# How much charge crosses a pixel edge?

A silicon line-sensor pixel has pitch $p$ and a field-free layer of thickness $d$. Let $z=0$ be its back surface and $z=d$ the plane where the collecting field begins. The model rests on these premises:

- The back surface reflects carriers, which is what "passivated" means here.
- Every carrier reaching $z=d$ is collected by the pixel directly above that point.
- Pixel edges are straight and long, so one lateral coordinate $x$ suffices.
- Illumination is uniform in $x$. Carriers diffuse independently with constant diffusivity $D$ and lifetime $\tau$.

Let $f$ be the fraction of carriers generated under one pixel that are collected beyond one chosen edge. The basic case has absorption at $z=0$ and $\tau\to\infty$.

## 1. Count the dimensionless groups

**Predict:** does a larger diffusivity increase $f$ when no carrier recombines?

The inputs are $p$, $d$, $D$, $\tau$ and the absorption length $\ell$. Time enters through $D$ and $\tau$, so a dimensionless answer can contain them just as the diffusion length $L=\sqrt{D\tau}$. Hence

$$f=F\!\left(\frac pd,\ \frac{\ell}{d},\ \frac dL\right).$$

For $\tau\to\infty$ the diffusivity drops out. It sets how long the walk takes, but not where it ends.

## 2. Find where a carrier lands

Let $X$ be the lateral displacement between generation and collection. For a start at depth $z$, define $\psi_k(z)=\langle e^{ikX}\rangle$, with recombined carriers contributing zero. The backward diffusion equation gives

$$\psi_k''=\left(k^2+\frac1{L^2}\right)\psi_k,\qquad \psi_k'(0)=0,\qquad \psi_k(d)=1 .$$

**Predict:** which hyperbolic function has zero slope at the back surface?

It is the cosine:

$$\psi_k(z)=\frac{\cosh(\kappa z)}{\cosh(\kappa d)},\qquad \kappa=\sqrt{k^2+1/L^2}.$$

In the basic case $\psi_k(0)=1/\cosh(kd)$. Its inverse Fourier transform is the landing density

$$w(x)=\frac{1}{2d\,\cosh(\pi x/2d)},$$

and integration gives the probability of landing farther than $s$ to one side:

$$P(X>s)=\frac2\pi\arctan e^{-\pi s/2d}.$$

At $s=0$ this equals $1/2$, as left-right symmetry demands.

## 3. Pitch: wide and narrow pixels

A carrier generated at distance $s$ from the edge crosses with probability $P(X>s)$. Averaging over the pixel gives

$$f=\frac1p\int_0^p P(X>s)\,ds .$$

Substitute $t=e^{-\pi s/2d}$, so that $ds=-(2d/\pi)\,dt/t$:

$$f=\frac{4d}{\pi^2p}\int_{q}^{1}\frac{\arctan t}{t}\,dt,\qquad q=e^{-\pi p/2d}.$$

**Predict:** what happens to the lower limit when the pixel is wide?

**Wide pixel, $p\gg d$.** The limit $q$ tends to zero, and the integral tends to Catalan's constant

$$G=\int_0^1\frac{\arctan t}{t}\,dt=\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^2}.$$

Since $\arctan t\simeq t$ for small $t$, the missing piece is $q$ to leading order:

$$\boxed{f\simeq\frac{4G}{\pi^2}\frac dp}\qquad\text{with correction}\qquad -\frac{4d}{\pi^2p}\,e^{-\pi p/2d}.$$

The prefactor $4G/\pi^2$ is 0.3712. The correction is exponential in $p/d$, with no further inverse powers of $p$.

**Narrow pixel, $p\ll d$.** Expanding $P(X>s)$ about $s=0$ and averaging gives

$$f=\frac12-\frac{p}{4d}+\frac{\pi^2p^3}{192\,d^3}+\dots$$

The ceiling is one half: a carrier wanders far compared with the pitch and ends on either side with equal probability.

**Crossover.** Setting the two leading forms equal gives

$$p_\times=\frac{8G}{\pi^2}\,d .$$

For $d=$ 2 µm this is 1.48 µm. The table compares the full integral with the wide-pixel law at this thickness.

| Pitch (µm) | Full integral (%) | Wide-pixel law (%) |
|---:|---:|---:|
| 1 | 38.1 | 74.2 |
| 4 | 17.7 | 18.6 |
| 15 | 4.95 | 4.95 |

In the first row the law exceeds the ceiling of one half: that pitch lies below the crossover.

How does $f$ pass from the ceiling of one half to the wide-pixel law as the pitch grows? The plot shows the full integral and these two leading forms for the basic case, with $d=$ 2 µm held fixed. The full curve stays below both, bends over smoothly around $p_\times$, and merges with the wide-pixel law at larger pitch.

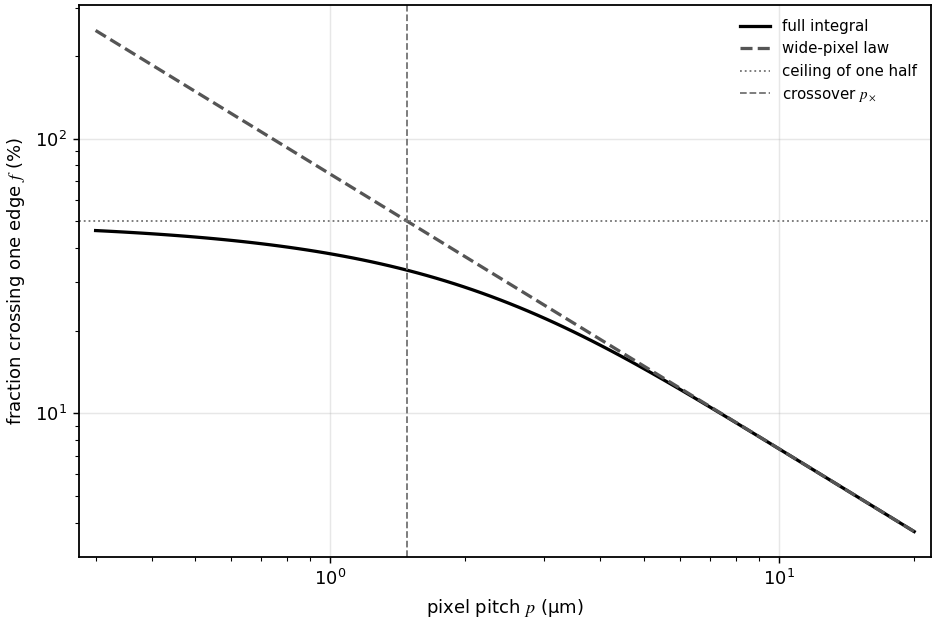

## 4. Absorption depth: shallow and uniform generation

Now keep the pixel wide and $\tau\to\infty$, but let carriers start at depth $z$. Extending the average over $s$ to infinity gives $f=M/p$, where $M=\langle\max(X,0)\rangle$ is a length. It is the width of an edge strip that would give the same loss if all its carriers crossed.

The identity $|x|=\frac2\pi\int_0^\infty(1-\cos kx)\,dk/k^2$ and left-right symmetry give

$$M(z)=\frac1\pi\int_0^\infty\frac{\psi_0(z)-\psi_k(z)}{k^2}\,dk .$$

**Predict:** is the first change in $M$ linear or quadratic in $z$?

The reflecting surface removes the linear term. With $\cosh kz-1\simeq k^2z^2/2$,

$$M(z)\simeq M(0)-\frac{z^2}{2\pi}\int_0^\infty\frac{dk}{\cosh kd}
=\frac{4Gd}{\pi^2}-\frac{z^2}{4d}.$$

Let the generation density in $0<z<d$ be proportional to $e^{-z/\ell}$, and count $f$ per carrier generated in this layer.

**Shallow absorption, $\ell\ll d$.** Up to terms exponentially small in $d/\ell$, $\langle z^2\rangle=2\ell^2$. Thus

$$f\simeq\frac1p\left(\frac{4Gd}{\pi^2}-\frac{\ell^2}{2d}\right).$$

**Weak absorption, $\ell\gg d$.** Here all depths matter, so expand in modes that satisfy both boundary conditions. The function $\chi=(1-\psi_k)/k^2$ obeys $\chi''-k^2\chi=-1$, with $\chi'(0)=\chi(d)=0$. Put $a_n=(2n+1)\pi/2$ and use

$$1=\sum_{n=0}^\infty\frac{2(-1)^n}{a_n}\cos\frac{a_nz}{d}\qquad(0\le z<d).$$

Solving for $\chi$ mode by mode and integrating over $k$ gives

$$M(z)=d\sum_{n=0}^\infty\frac{(-1)^n}{a_n^2}\cos\frac{a_nz}{d}.$$

**Checkpoint:** set $z=0$. The sum becomes $4G/\pi^2$, so the mode series returns the boxed law.

To first order in $d/\ell$, the normalised generation density is $\frac1d\left[1+(d/2-z)/\ell\right]$. Define

$$A=\sum_n\frac1{a_n^3}=\frac{7\zeta(3)}{\pi^3},\qquad
B=\sum_n\frac{(-1)^n}{a_n^4}=\frac{16}{\pi^4}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^4}.$$

The depth averages of $M$ and $zM$ are $Ad$ and $(A-B)d^2$. Therefore

$$f\simeq\frac dp\left[A+\left(B-\frac A2\right)\frac d\ell\right].$$

The uniform-generation coefficient $A$ is 0.2714, below the back-surface value 0.3712. Carriers born closer to the collecting plane have less opportunity to spread.

**Crossover.** The shallow-absorption parabola reaches the uniform-generation plateau at

$$\ell_\times=d\sqrt{2\left(\frac{4G}{\pi^2}-A\right)},$$

which is 0.894 µm for the present thickness.

## 5. Recombination: long and short diffusion lengths

Return to generation at $z=0$ in a wide pixel, now with finite $\tau$. Let $\lambda=d/L$, and count $f$ per generated carrier, including those that recombine.

**Predict:** recombination removes carriers before they are collected. Which way must $f$ move?

It falls. To find how fast, write $u=kd$ and use the partial-fraction expansion

$$\frac1{\cosh\sqrt y}=\sum_{n=0}^\infty\frac{2(-1)^na_n}{a_n^2+y}.$$

Inserting this into the integral for $M$, with $y=\lambda^2+u^2$, gives

$$M=d\sum_{n=0}^\infty\frac{(-1)^na_n}{(a_n^2+\lambda^2)^{3/2}}.$$

**Long diffusion length, $L\gg d$.** Expand each term in $\lambda^2$:

$$f\simeq\frac dp\left[\frac{4G}{\pi^2}-\frac32B\,\frac{d^2}{L^2}\right].$$

**Short diffusion length, $L\ll d$.** Replace $1/\cosh(\kappa d)$ by $2e^{-\kappa d}$. Integration by parts then gives

$$M\simeq\frac{2d}{\pi}\int_0^\infty
\frac{e^{-\sqrt{\lambda^2+u^2}}}{\sqrt{\lambda^2+u^2}}\,du
=\frac{2d}{\pi}K_0(\lambda),$$

where $K_0$ is the modified Bessel function. Its large-argument expansion yields

$$f\simeq\frac dp\sqrt{\frac{2L}{\pi d}}\;e^{-d/L}\left(1-\frac{L}{8d}\right).$$

The exponential is the cost of crossing the layer alive. The survivors have lateral variance $dL$ to leading order, which supplies the square root.

**Crossover.** Equate the leading short-$L$ form to the recombination-free plateau:

$$\sqrt{\frac{2}{\pi\lambda_\times}}\;e^{-\lambda_\times}=\frac{4G}{\pi^2}.$$

The root is $\lambda_\times=$ 0.848, so $L_\times=d/\lambda_\times$ is 2.36 µm.

## 6. Put in the line-sensor dimensions

Take $p=$ 15 µm and $d=$ 2 µm.

**Predict:** estimate $f$ from the boxed law before reading on.

- The ratio $p/d$ is 7.50, above the pitch crossover at 0.742.
- The equivalent edge strip is $M=$ 0.742 µm wide.
- One edge passes $f=$ 4.95% of the pixel's carriers.
- The two edges together pass 9.90%.
- The finite-pitch correction lowers $f$ by a relative amount $q/G=$ 8.4 × 10⁻⁶.

Under uniform illumination, identical neighbours return as many carriers as they receive. The pixel's mean signal is therefore unchanged, although its carriers have been exchanged.

For the other two corrections, take an assumed absorption length of 0.2 µm and, separately, an assumed diffusion length of 20 µm. The leading formulas give these results for the model:

| Departure from the basic case | Relative decrease of $f$ (%) |
|---|---:|
| Finite absorption length | 1.35 |
| Finite diffusion length | 0.656 |

## 7. Use the scaling in reverse

**Try it:** the pitch stays fixed, and one edge may pass at most 2% of the carriers. How thick may the field-free layer be in the basic case?

Solve the boxed law for $d$:

$$d_{\max}=\frac{\pi^2}{4G}\,p\,f_{\max}.$$

The answer is 0.808 µm. The ratio $p/d_{\max}$ is 18.6, larger than in the original pixel, so the wide-pixel premise is better satisfied than before.

**Final prediction:** what happens if pitch and field-free thickness are both halved?

In the basic case $f$ depends on $p/d$ alone, so it stays the same. Halving the pitch at fixed thickness doubles $f$ in the wide-pixel regime; halving the thickness at fixed pitch halves it.